Appendix. Free-energy response of a two-site Cu–Au alloy

The Zwanzig identity

Let U₀ and U₁ be two potentials, finite on the same configuration space, for a classical system with the same masses and the same temperature T. Let k be Boltzmann's constant and β = 1/kT. Let Zᵢ, taken to be finite, be exp(−βUᵢ) summed over discrete variables and integrated over continuous ones. The kinetic factors cancel, so ΔA = A₁ − A₀ = −kT ln(Z₁/Z₀).

Write ΔU = U₁ − U₀, and ⟨…⟩ᵢ for the average with weight exp(−βUᵢ)/Zᵢ. Since exp(−βU₁) = exp(−βU₀) exp(−βΔU), summing over configurations gives Z₁/Z₀ = ⟨exp(−βΔU)⟩₀. Exchanging the labels gives the reverse form, and together they are the Zwanzig identity:

ΔA = −kT ln⟨exp(−βΔU)⟩₀ = +kT ln⟨exp(+βΔU)⟩₁.  (1)

Jensen's inequality, ⟨exp y⟩ ≥ exp⟨y⟩, applied to each form gives

⟨ΔU⟩₁ ≤ ΔA ≤ ⟨ΔU⟩₀,  (2)

with strict inequalities unless ΔU is constant.

The forward estimator replaces the first average in (1) by the mean of w = exp(−βΔU) over N independent samples of state 0. The relative variance of one sample is

v = ⟨w²⟩₀/⟨w⟩₀² − 1.  (3)

If v is finite, the central limit theorem and linearisation of the logarithm give ΔA the large-N standard error kT√(v/N).

The model and the question

Each of two sites holds Cu (s = +1) or Au (s = −1), and the pair has d harmonic modes xⱼ of common stiffness κ:

U = J s₁s₂ − h(s₁ + s₂) + (κ/2) Σⱼ xⱼ².

The field h is half the chemical potential of Cu minus that of Au. All four occupations are summed, so A is the free energy at fixed h. At h = 0 an unlike pair lies 2J below a like pair, and the energy zero stays midway between them when the ordering energy J changes.

The four occupations contribute to Z the factor

2 exp(βJ) + 2 exp(−βJ) cosh 2βh = 4 exp(βJ*) cosh β(J − J*),

where J* = (kT/2) ln cosh 2βh. The order parameter, the probability of an unlike pair minus that of a like pair, is

η = −⟨s₁s₂⟩ = tanh β(J − J*).  (4)

The reference state has T = 500 K, h = 0, an assumed J₀ = 40 meV and an assumed d = 6. Then kT = 43.1 meV and η₀ = 0.730. All results belong to this model. What are the sign and size of ΔA, and the variance of its estimator, for each of the following changes?

(a) J is raised by an assumed step δ = 20 meV.

(b) J is lowered by δ.

(c) J is reversed to −J₀.

(d) Step (a) is made at twice the temperature.

(e) Step (a) is made in an assumed field h = 100 meV, which favours Cu.

(f) The stiffness changes by a factor r = κ₁/κ₀ at fixed J and h. We assume that κ is proportional to the room-temperature shear constant C₄₄ of a surrounding host, which changes from Cu to Au. The compiled values, 75.7 GPa and 42 GPa (listed by Blaschke), give r = 0.555.

(g) The stiffness is lowered further, to an assumed r = 0.4.

Prediction by reasoning

A change ΔJ = J₁ − J₀ has ΔU = ΔJ s₁s₂, so (2) becomes

−η₁ΔJ ≤ ΔA ≤ −η₀ΔJ.  (5)

Dividing by ΔJ and letting it tend to zero gives ∂A/∂J = −η.

(a) Unlike pairs are the majority, and their energy falls. By (5), ΔA is negative, with a magnitude between η₀δ = 14.6 meV and δ.

(b) Unlike pairs remain the majority because δ < J₀, and now their energy rises. Hence ΔA is positive but below η₀δ, and so smaller in magnitude than in (a).

(c) At h = 0, relabelling s₂ as −s₂ turns U₁ into U₀. The partition functions are equal and ΔA = 0, although the mean energy change ⟨ΔU⟩₀ = 2J₀η₀ is positive.

(d) For y > 0, tanh(y/2) lies between (tanh y)/2 and tanh y. Doubling T therefore reduces η at each J along the step, but by less than half. Since ΔA = −∫η dJ, it stays negative and keeps more than half of its magnitude in (a).

(e) The field gives J* = 85.1 meV, which exceeds J₀ + δ. By (4), like pairs are the majority throughout the step. Raising J raises their energy, so ΔA is positive.

(f, g) Here ΔU = (κ₁ − κ₀) Σⱼ xⱼ²/2, and equipartition gives ⟨xⱼ²⟩ᵢ = kT/κᵢ. Then (2) reads

(d kT/2)(1 − 1/r) ≤ ΔA ≤ (d kT/2)(r − 1).  (6)

Both bounds are negative for r < 1, so softening lowers A. The weight w then grows without bound at large displacements, where state 0 has little probability. The variance is finite if the Gaussian weight of state 0 falls faster than w² grows.

Calculation

For a change of J, the weight w equals exp(βΔJ) with probability (1 + η₀)/2 and exp(−βΔJ) with probability (1 − η₀)/2. Thus ⟨w⟩₀ = cosh βΔJ + η₀ sinh βΔJ. With (1), (4) and the addition theorem for cosh,

ΔA = −kT ln[cosh β(J₁ − J*)/cosh β(J₀ − J*)].  (7)

The reverse average, cosh βΔJ − η₁ sinh βΔJ, is the reciprocal of ⟨w⟩₀ and gives the same ΔA. The variance of w is (1 − η₀²) sinh²βΔJ, so (3) becomes

v = sinh²βΔJ / cosh²β(J₁ − J*).  (8)

For a change of stiffness, multiplying the weight of state 0 by wⁿ replaces κ₀ with κ₀[1 + n(r − 1)]. Each Gaussian integral is proportional to the inverse square root of its stiffness, so

⟨wⁿ⟩₀ = [1 + n(r − 1)]^(−d/2)

when the bracket is positive; otherwise the integral diverges. Setting n = 1 gives ⟨w⟩₀ = r^(−d/2). In the reverse direction, the factor exp(+βΔU) replaces κ₁ with κ₀, and its average is r^(d/2). Both forms of (1) therefore give

ΔA = (d kT/2) ln(κ₁/κ₀).  (9)

Setting n = 2 gives

v = [r²/(2r − 1)]^(d/2) − 1,  (10)

valid for r > 1/2. The forward variance is finite if and only if κ₁ > κ₀/2.

The table lists the bounds (5) and (6), the free-energy changes (7) and (9), and the variances (8) and (10). Energies are in meV.

Case | ⟨ΔU⟩₁ | ΔA | ⟨ΔU⟩₀ | v
(a) | -17.7 | -16.3 | -14.6 | 0.0507
(b) | 8.7 | 11.9 | 14.6 | 0.188
(c) | -58.4 | 0 | 58.4 | 4.56
(d) | -12.0 | -10.4 | -8.7 | 0.0350
(e) | 10.5 | 13.3 | 15.6 | 0.168
(f) | -103.7 | -76.1 | -57.5 | 21.1
(g) | -193.9 | -118.4 | -77.6 | infinite

Each ΔA has the predicted sign and lies between its bounds. Heating leaves the fraction 0.64 of the response in (a). By (7), the response to raising J changes sign where J* = (J₀ + J₁)/2, that is, at

|h| = (kT/2) arcosh[exp β(J₀ + J₁)].

For step (a) this field is 64.9 meV, below that of case (e).

Consequences for sampling

For a target standard error σ = 0.5 meV, the large-N formula requires N = v(kT/σ)². This is about 380 samples in (a) and 3.4 × 10⁴ in (c), although ΔA vanishes in (c). In that case like pairs make up 13.5 % of the samples on average but supply 86.5 % of ⟨w⟩₀.

In (g) the sample mean of w still converges, by the law of large numbers, because ⟨w⟩₀ is finite. The standard-error formula does not apply to it. Sampling state 1 instead replaces r with 1/r in (10) and gives the reverse variance

v′ = [r(2 − r)]^(−d/2) − 1,

which is finite for r < 2. It equals 0.940 in (f) and 2.81 in (g). Reversing the direction in (f) lowers the required N from about 1.6 × 10⁵ to 7000. More generally,

r²/(2r − 1) − 1/[r(2 − r)] = (1 − r)³(1 + r)/[r(2 − r)(2r − 1)]

is positive for 1/2 < r < 1, and for r ≤ 1/2 the forward variance is infinite while v′ is finite. For a uniform change of harmonic stiffness, sampling the softer state therefore gives the smaller variance.

The forward variance v of (10) is compared with the reverse variance v′ in the figure, as functions of r at d = 6. The two nearly coincide for a small change of stiffness, but v diverges as r falls towards 1/2 while v′ stays finite. At the marked ratio of case (f), r = 0.555, sampling the stiffer state already requires about 22 times as many samples for the same standard error.

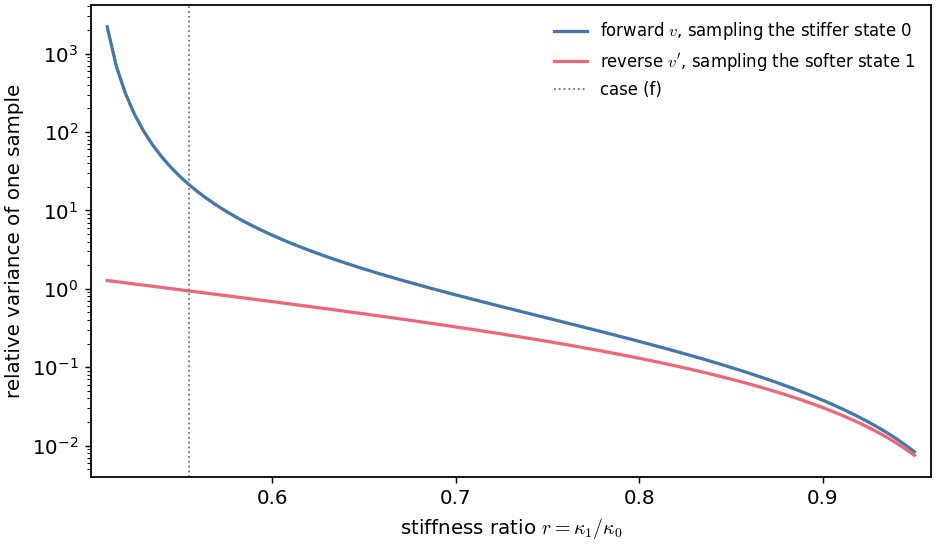

